\section*{Logarithmic depth of ultraviolet bond scission}

\subsection*{1. Premises and conventions}

A porous organosilicate film fills $0\le x\le d$. The coordinate $x$ is the depth below the exposed surface. The film is modelled as a uniform medium that contains Si--CH$_3$ bonds. Exposure lasts from $t=0$ to $t=T$.

\begin{itemize}
\item[P1.] The light is monochromatic, collimated and normally incident. Reflection at both faces and scattering are set to zero. The photon flux $\phi(x,t)$ counts photons per unit area and time.
\item[P2.] The absorption coefficient $a>0$ is the same at all depths and does not change when bonds break. The transit time of light through the film is set to zero.
\item[P3.] Each surviving bond breaks with probability $s\,\phi\,dt$ in the time $dt$. The scission cross section $s>0$ is constant and refers to the incident photons at that depth, not to the absorbed ones.
\item[P4.] Photons are the sole cause of scission in the model. Attack by radicals, heat and re-formation of bonds are excluded.
\item[P5.] The initial bond density $n_0>0$ is uniform, and bonds do not move.
\end{itemize}

The incident photon fluence, in photons per unit area, is
\begin{equation}
F=\int_0^T \phi(0,t)\,dt .
\end{equation}
The symbol $\ln$ denotes the natural logarithm. The half depth $x_{1/2}$ is the depth at which half of the initial bonds survive at $t=T$.

\subsection*{2. Attenuation}

A slab between $x$ and $x+\Delta x$ absorbs the fraction $a\,\Delta x$ of the flux, to first order in $\Delta x$. By P1 and P2 there is no other loss and no storage, so
\begin{equation}
\phi(x+\Delta x,t)-\phi(x,t)=-a\,\phi(x,t)\,\Delta x .
\end{equation}
Division by $\Delta x$ and the limit $\Delta x\to0$ give
\begin{equation}
\frac{\partial\phi}{\partial x}=-a\,\phi .
\end{equation}
Since $a$ is constant, integration from the surface gives
\begin{equation}
\phi(x,t)=\phi(0,t)\,e^{-ax}.
\end{equation}
The factor $e^{-ax}$ does not depend on time. The fluence that reaches depth $x$ is therefore
\begin{equation}
\int_0^T\phi(x,t)\,dt=F e^{-ax}.
\end{equation}

\subsection*{3. Bond survival at one depth}

Let $n(x,t)$ be the density of surviving bonds. P3 to P5 give
\begin{equation}
\frac{\partial n}{\partial t}=-s\,\phi(x,t)\,n,\qquad n(x,0)=n_0 .
\end{equation}
Division by $n$ and integration over the exposure give
\begin{equation}
\ln\frac{n(x,T)}{n_0}=-s\int_0^T\phi(x,t)\,dt=-sFe^{-ax}.
\end{equation}
With the dimensionless surface dose $D=sF$, the surviving fraction is
\begin{equation}
S(x)=\frac{n(x,T)}{n_0}=\exp\!\left(-D e^{-ax}\right).
\end{equation}
The time course of the source enters through its integral $F$ alone. Two exposures with equal $F$ leave equal profiles, whether the flux was steady or not.

\subsection*{4. The half depth}

Set $S(x_{1/2})=1/2$ and take the logarithm:
\begin{equation}
D e^{-a x_{1/2}}=\ln2 .
\end{equation}
The local fluence at the half depth is thus $\ln2/s$. Division by $D$ and a second logarithm give $-a x_{1/2}=\ln(\ln2/D)$, hence
\begin{equation}
\boxed{\,x_{1/2}=\frac1a\ln\!\left(\frac{sF}{\ln2}\right),\qquad sF>\ln2 .\,}
\end{equation}

\emph{Existence and uniqueness.} The slope of the profile is
\begin{equation}
\frac{dS}{dx}=a D e^{-ax}\exp\!\left(-De^{-ax}\right)>0 .
\end{equation}
Survival rises strictly with depth, so the half level is crossed at most once. At the surface $S(0)=e^{-D}$. Three cases follow:
\begin{itemize}
\item $D<\ln2$: more than half of the bonds survive at every depth. The formula returns a negative coordinate, which lies outside the film.
\item $D=\ln2$: the half level sits at the surface, $x_{1/2}=0$.
\item $D>\ln2$: the half level lies below the surface.
\end{itemize}
In a film of thickness $d$ it lies inside the film when $0<x_{1/2}<d$, that is, when
\begin{equation}
\ln2<sF<e^{ad}\ln2 .
\end{equation}

\subsection*{5. Growth with fluence and time}

Multiply the fluence by $k>1$, starting from $sF>\ln2$. The half depth moves by
\begin{equation}
x_{1/2}(kF)-x_{1/2}(F)=\frac{\ln k}{a}.
\end{equation}
Equal factors of fluence add equal depths. Each doubling adds $\ln2/a$.

For a steady incident flux $\phi_0$ the fluence at time $t$ is $\phi_0t$. The half level leaves the surface at
\begin{equation}
t_0=\frac{\ln2}{s\phi_0},
\end{equation}
and for $t>t_0$
\begin{equation}
x_{1/2}(t)=\frac1a\ln\frac{t}{t_0},\qquad
\frac{dx_{1/2}}{dt}=\frac{1}{a t}.
\end{equation}
The speed falls as $1/t$. The half level reaches the back face at $t_d=t_0e^{ad}$.

Small changes of the parameters shift the half depth by
\begin{equation}
dx_{1/2}=\frac1a\left(\frac{ds}{s}+\frac{dF}{F}\right)-x_{1/2}\frac{da}{a}.
\end{equation}
The last term follows because $a$ enters through the prefactor $1/a$ alone. A relative error in $a$ thus carries the weight $x_{1/2}$, while a relative error in $s$ or $F$ carries the weight $1/a$.

\subsection*{6. Shape of the damage profile}

Insert $D=e^{ax_{1/2}}\ln2$ into $S(x)$:
\begin{equation}
S(x)=\exp\!\left[-\ln2\;e^{-a(x-x_{1/2})}\right]
=2^{-\exp[-a(x-x_{1/2})]} .
\end{equation}
The profile depends on $x-x_{1/2}$ alone. More fluence shifts it to greater depth without a change of shape.

The depth at which a fraction $p$ survives, with $0<p<1$, follows from the same two logarithms:
\begin{equation}
x_p=\frac1a\ln\!\left(\frac{sF}{\ln(1/p)}\right),\qquad sF>\ln(1/p).
\end{equation}
The distance between the levels $p=1/10$ and $p=9/10$ is
\begin{equation}
w=x_{9/10}-x_{1/10}=\frac1a\ln\!\left(\frac{\ln10}{\ln(10/9)}\right),
\end{equation}
which contains neither $s$ nor $F$. Both levels lie in the film when $sF>\ln10$ and $x_{9/10}<d$.

To find the steepest point, write $u=De^{-ax}$. Then $dS/dx=a\,u e^{-u}$, and
\begin{equation}
\frac{d}{du}\left(u e^{-u}\right)=(1-u)e^{-u}
\end{equation}
changes sign from plus to minus at $u=1$. The steepest point has $S=1/e$ and lies at $x=\ln D/a$, provided $0<\ln D<ad$. The half level lies deeper by $-\ln(\ln2)/a$, which is positive because $\ln2<1$. There $u=\ln2$, and the slope is $\tfrac12a\ln2$.

\subsection*{7. Photon budget}

Per unit volume and time, $s\phi n$ bonds break and $a\phi$ photons are absorbed. Their ratio is $sn/a\le sn_0/a$. If an absorbed photon breaks at most one bond on average, the parameters must satisfy
\begin{equation}
s n_0\le a .
\end{equation}

The total loss per unit area is $n_0X$, with the equivalent depth
\begin{equation}
X=\int_0^d\left[1-S(x)\right]dx
=\frac1a\int_{De^{-ad}}^{D}\frac{1-e^{-u}}{u}\,du .
\end{equation}
The second form uses $dx=-du/(au)$. The film absorbs $A=F(1-e^{-ad})$ photons per unit area. Since $1-e^{-u}<u$ for $u>0$,
\begin{equation}
X<\frac{D}{a}\left(1-e^{-ad}\right),\qquad
\frac{n_0X}{A}<\frac{s n_0}{a}.
\end{equation}
The mean number of scissions per absorbed photon stays below its initial value because bonds are used up.

\subsection*{8. Illustration: oxygen-atom emission during ashing}

A model film of thickness $d=200\,\mathrm{nm}$ faces an ashing plasma for $T=60\,\mathrm{s}$. The oxygen-atom emission is represented by one line at $\lambda=130\,\mathrm{nm}$ that obeys P1. The following parameters are assumed:
\begin{itemize}
\item incident irradiance $I=0.01\,\mathrm{W\,cm^{-2}}$, constant in time;
\item absorption coefficient $a=0.02\,\mathrm{nm^{-1}}$;
\item scission cross section $s=0.001\,\mathrm{nm^2}$;
\item initial bond density $n_0=5\,\mathrm{nm^{-3}}$.
\end{itemize}

\emph{Budget.} The initial number of scissions per absorbed photon is $sn_0/a=0.250$, which satisfies $sn_0\le a$.

\emph{Fluence.} With Planck's constant $h$ and the speed of light $c$, the photon energy is $hc/\lambda=9.54\,\mathrm{eV}$. The incident flux and fluence are
\begin{equation}
\phi_0=\frac{I\lambda}{hc}=65.4\,\mathrm{nm^{-2}\,s^{-1}},\qquad
F=\phi_0T=3927\,\mathrm{nm^{-2}} .
\end{equation}

\emph{Half depth.} The surface dose is $sF=3.93$, which exceeds $\ln2=0.693$. The half level therefore exists, at
\begin{equation}
x_{1/2}=\frac1a\ln\!\left(\frac{sF}{\ln2}\right)=86.7\,\mathrm{nm}.
\end{equation}
This is less than $d$, so the half level lies inside the film. It left the surface at $t_0=10.6\,\mathrm{s}$ and would reach the back face at $t_d=578\,\mathrm{s}$ under continued exposure.

\emph{Profile.} The surviving fraction is $0.0197$ at the surface and $0.931$ at the back face. The levels $1/10$ and $9/10$ lie at $26.7\,\mathrm{nm}$ and $181\,\mathrm{nm}$, a distance $w=154\,\mathrm{nm}$ apart. The equivalent depth is $X=93.9\,\mathrm{nm}$, and the mean number of scissions per absorbed photon is $0.122$.

\emph{Doubled exposure.} Twice the ashing time at the same irradiance adds $\ln2/a=34.7\,\mathrm{nm}$ and moves the half level to $121\,\mathrm{nm}$. These depths are results of the model with its assumed parameters.

The curves cross the half level at equal spacings in depth, one spacing of $\ln2/a$ for each doubling of the exposure. They show the surviving fraction $S(x)$ across the film for ashing times $T$ from $15\,\mathrm{s}$ to $240\,\mathrm{s}$, with $\lambda=130\,\mathrm{nm}$, $I=0.01\,\mathrm{W\,cm^{-2}}$, $a=0.02\,\mathrm{nm^{-1}}$ and $s=0.001\,\mathrm{nm^2}$ held fixed.

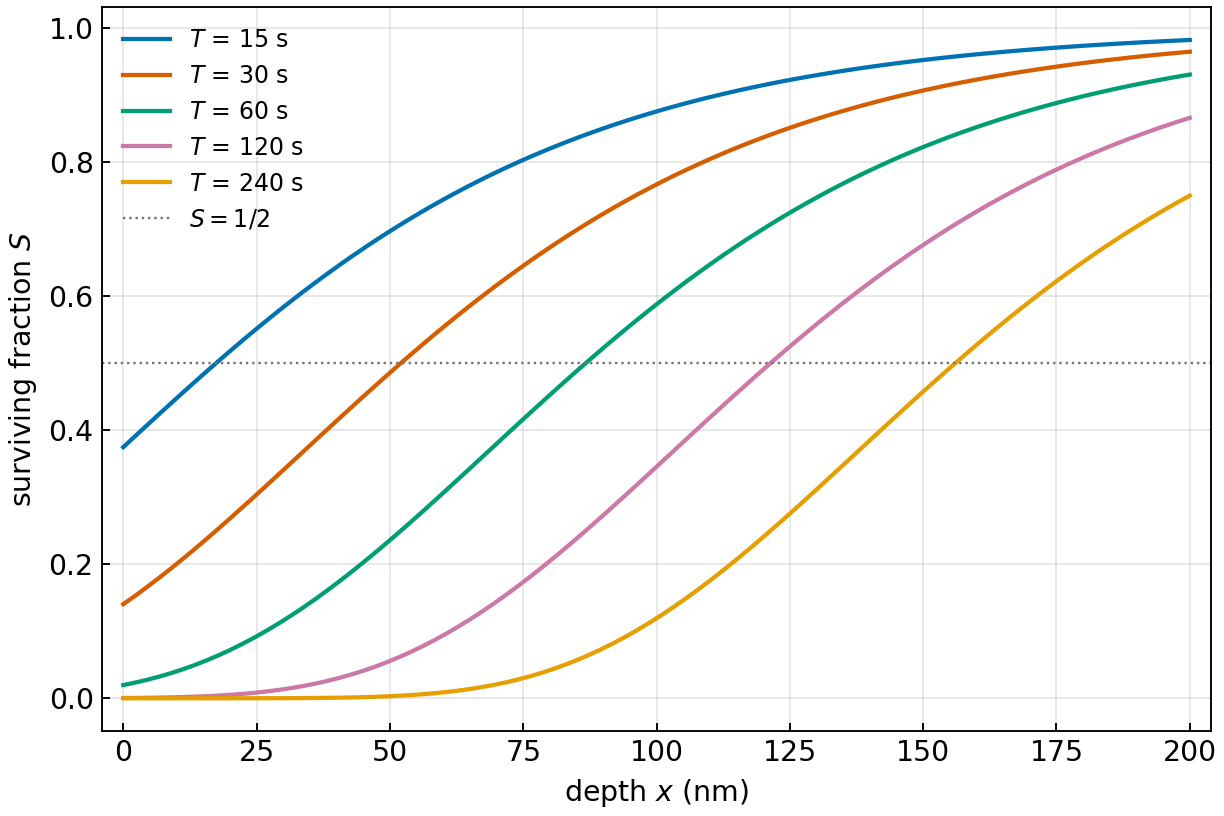

